# Appendix: How the cost of straightening a chain responds to changed conditions

## Question

A monolayer of long fluoroalkyl chains is anchored on a silver film. In the packed layer every chain is straight; in the reference state every chain is free to bend about its backbone bonds. The baseline is a temperature of 300 K and an assumed effective gauche energy of 60 meV. How does the free-energy cost of straightening, per C–C bond, respond to each of these changes, made one at a time?

1. The temperature is raised to 400 K.
2. The backbone is replaced by a reference backbone with a smaller assumed gauche energy of 40 meV.
3. Adjacent gauche bonds of opposite sign, forbidden at the baseline, are allowed at no extra energy.
4. The long chain is replaced by one with 8 rotatable backbone bonds.
5. The cohesion of the packed layer is reduced from an assumed 7 meV to an assumed 5 meV per bond.

For each change, predict the sign first and then calculate the size. For change 5, find also the shift of the temperature up to which the ordered layer is stable.

## Model and baseline result

Each rotatable backbone bond is trans, gauche-plus or gauche-minus. The straight state is all-trans and defines zero energy. A gauche bond costs $E_g$, independent of temperature, and has the weight

$$s=e^{-E_g/kT}.$$

Neighbouring gauche bonds must have the same sign. Vibrational contributions are taken as equal in all conformations, and a free chain is restricted neither by other chains nor by the metal surface. "Per bond" means per rotatable backbone bond; for a long chain this equals the value per C–C bond, since the end bonds are a vanishing fraction.

Let $a_n$ be the summed weight of all allowed sequences of $n$ bonds that end in trans, and $b_n$ that of sequences ending in gauche. A trans bond may follow any bond. Either gauche sign may follow trans, but one sign alone may follow gauche. Hence

$$a_{n+1}=a_n+b_n,\qquad b_{n+1}=2s\,a_n+s\,b_n,$$

with $a_0=1$ and $b_0=0$. The growth factors $\lambda$ of this recursion obey

$$\lambda^2-(1+s)\lambda-s=0.$$

With $D=\sqrt{1+6s+s^2}$, the two roots are

$$L=\frac{1+s+D}{2},\qquad M=\frac{1+s-D}{2}=-\frac{s}{L}.$$

Since $L+M=1+s>0$ and $M<0$, the root $L$ has the larger magnitude. The partition function $Z_n=a_n+b_n$ therefore grows as $L^n$, and the free chain has the free energy $-kT\ln L$ per bond. The all-trans chain has weight 1 and free energy zero. Straightening thus costs

$$f=kT\ln L$$

per bond. At the baseline, $s$ = 0.0982, $L$ = 1.18 and $f$ = 4.31 meV.

Let $w$ be the free energy per bond released when isolated straight chains are brought together into the packed layer. It is taken as independent of temperature. With the same anchoring to silver in both states, the packed layer differs from the free chains by $f-w$ per bond in the long-chain limit. The ordered layer has the lower free energy if $w>f$. For changes 1 to 3, $w$ is held at 7 meV. The baseline satisfies the condition, with a margin $w-f$ of 2.69 meV.

## Two response coefficients

In $Z_n$, a sequence with $m$ gauche bonds contributes $s^m$. The derivative of $\ln Z_n$ with respect to $\ln s$ is therefore the mean number of gauche bonds. In the long-chain limit, the gauche fraction is

$$p=\frac{d\ln L}{d\ln s}=\frac{s(L+1)}{LD}.$$

The last form follows by differentiating the quadratic equation, which gives $dL/ds=(L+1)/D$.

Because $\ln s=-E_g/kT$, the cost responds to energy and temperature as

$$\left(\frac{\partial f}{\partial E_g}\right)_T=-p,\qquad
\left(\frac{\partial f}{\partial T}\right)_{E_g}=k\ln L+\frac{pE_g}{T}\equiv S.$$

Here $S$ is the conformational entropy per bond of the free chain, which straightening removes. Both $p$ and $S$ are positive for $E_g>0$. At the baseline, $p$ = 0.143 and $S$ = 0.0430 meV/K.

The curvature also has a definite sign. The second derivative of $\ln Z_n$ with respect to $\ln s$ is the variance of $m$ and cannot be negative. Its long-chain value per bond, $v=dp/d\ln s$, gives

$$\frac{\partial^2 f}{\partial E_g^2}=\frac{v}{kT}\ge 0,\qquad
\frac{\partial^2 f}{\partial T^2}=\frac{E_g^2v}{kT^3}\ge 0.$$

A tangent to $f$, drawn against either variable, therefore lies on or below the curve. This turns each linear estimate below into a lower bound on the new cost.

## Change 1: higher temperature

**Reasoning.** The free chain has conformational entropy and the straight chain has none. Heating lowers the free energy of the free chain relative to the straight one, so the cost rises. Two factors act in the same direction: $kT$ grows, and $s$ grows because gauche bonds become easier to excite. The tangent predicts a rise of at least $S\,\Delta T$, which is 4.30 meV.

**Calculation.** At 400 K the weight is $s$ = 0.175, and the cost is 9.29 meV. The rise is 4.98 meV, above the linear bound, and the cost more than doubles.

The rise can be divided by first changing $kT$ at fixed $s$ and then changing $s$. The first step contributes 1.44 meV and the second 3.55 meV. With this order of steps, the growth in gauche weight supplies the larger part. The cost now exceeds the cohesion of 7 meV, so the ordered layer has lost its stability in the model.

## Change 2: smaller gauche energy

**Reasoning.** A smaller $E_g$ makes bent conformations cheaper while leaving the energy of the straight chain at zero. The free state gains, and the cost of straightening rises. If the gauche fraction stayed at its baseline value, the rise would be $p$ times the reduction in $E_g$, or 2.87 meV. The gauche fraction grows as $E_g$ falls, so this is a lower bound.

**Calculation.** With the reference backbone, $s$ = 0.213 and the cost is 8.11 meV. The rise is 3.80 meV. The margin $w-f$ changes from positive to negative at the same temperature and cohesion.

Read in the opposite direction, this is the effect of the larger gauche energy assigned to the fluoroalkyl chain. It lowers the cohesion needed for order from 8.11 meV to 4.31 meV per bond. The comparison concerns the two model backbones, with equal cohesion assumed for both.

## Change 3: opposite gauche neighbours allowed

**Reasoning.** Removing a prohibition adds positive terms to the partition function of the free chain. The straight chain is unaffected, so the cost must rise. A newly allowed pair contains two gauche bonds and carries the weight $s^2$. There are two such pairs, plus–minus and minus–plus. For small $s$ the rise should therefore begin as $2s^2kT$.

**Calculation.** Without the prohibition the bonds are independent, and the growth factor is $1+2s$. The change in cost is

$$\Delta f=kT\ln\frac{1+2s}{L}.$$

Inserting $\lambda=1+2s$ into the left side of the quadratic equation gives $2s^2>0$. Hence $1+2s>L$, which confirms the sign. The expansion $L=1+2s-2s^2+\dots$ confirms the leading term $2s^2kT$.

At the baseline temperature and gauche energy, the new cost is 4.64 meV, a rise of 0.328 meV. The leading term alone would give 0.498 meV. The margin stays positive.

## Change 4: a short chain

**Reasoning.** Divide a long chain into blocks of $n$ bonds. If the prohibition is dropped at the joints between blocks, the partition function becomes a product of factors $Z_n$. Dropping a prohibition cannot reduce the partition function, so $Z_n^{1/n}\ge L$. A short chain with free ends therefore costs at least as much per bond as a long chain. Its end bonds have one rotatable neighbour each and are less restricted.

**Calculation.** The recursion with $Z_0=1$ and $Z_1=1+2s$ gives

$$Z_n=L^n+\frac{(1+2s-L)(L^n-M^n)}{D}.$$

The second term is positive because $1+2s>L>|M|$. The cost per rotatable bond is

$$f_n=\frac{kT}{n}\ln Z_n.$$

For $n=8$ this is 4.35 meV, higher than the long-chain value by 0.0383 meV. The total excess over $n$ long-chain bonds tends to the constant $kT\ln[(L+s)/D]$ as $n$ grows. The excess per bond consequently vanishes as $1/n$.

## Change 5: weaker cohesion

**Reasoning.** The free-chain partition function does not contain $w$. The cost of straightening therefore stays the same, while the margin $w-f$ falls by the full reduction in cohesion.

The ordered layer is stable up to the temperature $T^*$ at which

$$kT^*\ln L(T^*)=w.$$

This temperature is unique for $w>0$: $f$ rises steadily with temperature, from zero at $T\to0$ and without bound as $T\to\infty$. A smaller $w$ is reached at a lower temperature, so $T^*$ falls. The tangent to $f$ at the original $T^*$ shows that the fall is at least $\Delta w/S(T^*)$, where $\Delta w$ is the reduction in cohesion.

**Calculation.** The original cohesion gives $T^*$ = 357 K, and the reduced cohesion gives $T^*$ = 316 K. The fall is 41.4 K, compared with the lower bound of 39.2 K. At 300 K the ordered layer remains stable, with its margin reduced to 0.693 meV per bond.

The cost of straightening $f$ per bond is plotted against temperature for long chains with gauche energies of 60 meV and 40 meV, with opposite gauche neighbours forbidden; the horizontal lines mark cohesions $w$ of 7 meV and 5 meV. The ordered layer is stable where a curve lies below the line for its cohesion, and the crossing marks $T^*$. Lowering the line or reducing the gauche energy moves the crossing to a lower temperature.

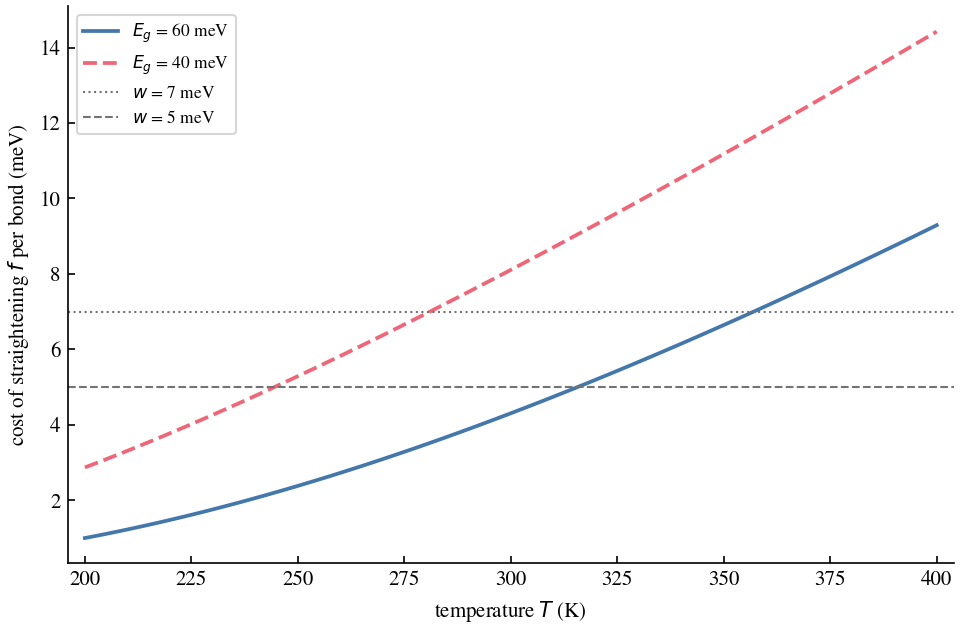

## Summary of the responses

| Change from the baseline | Cost per bond (meV) | Change in cost (meV) | Sign |
|---|---:|---:|:---:|
| None | 4.31 | 0 | – |
| 1. Higher temperature | 9.29 | 4.98 | + |
| 2. Smaller gauche energy | 8.11 | 3.80 | + |
| 3. Opposite neighbours allowed | 4.64 | 0.328 | + |
| 4. Chain with 8 rotatable bonds | 4.35 | 0.0383 | + |
| 5. Weaker cohesion | 4.31 | 0 | none |

The first four changes enlarge the weighted set of conformations per bond that straightening removes, and each raises the cost. The fifth changes what the packed layer offers in return: it leaves the cost alone and lowers the temperature limit of order.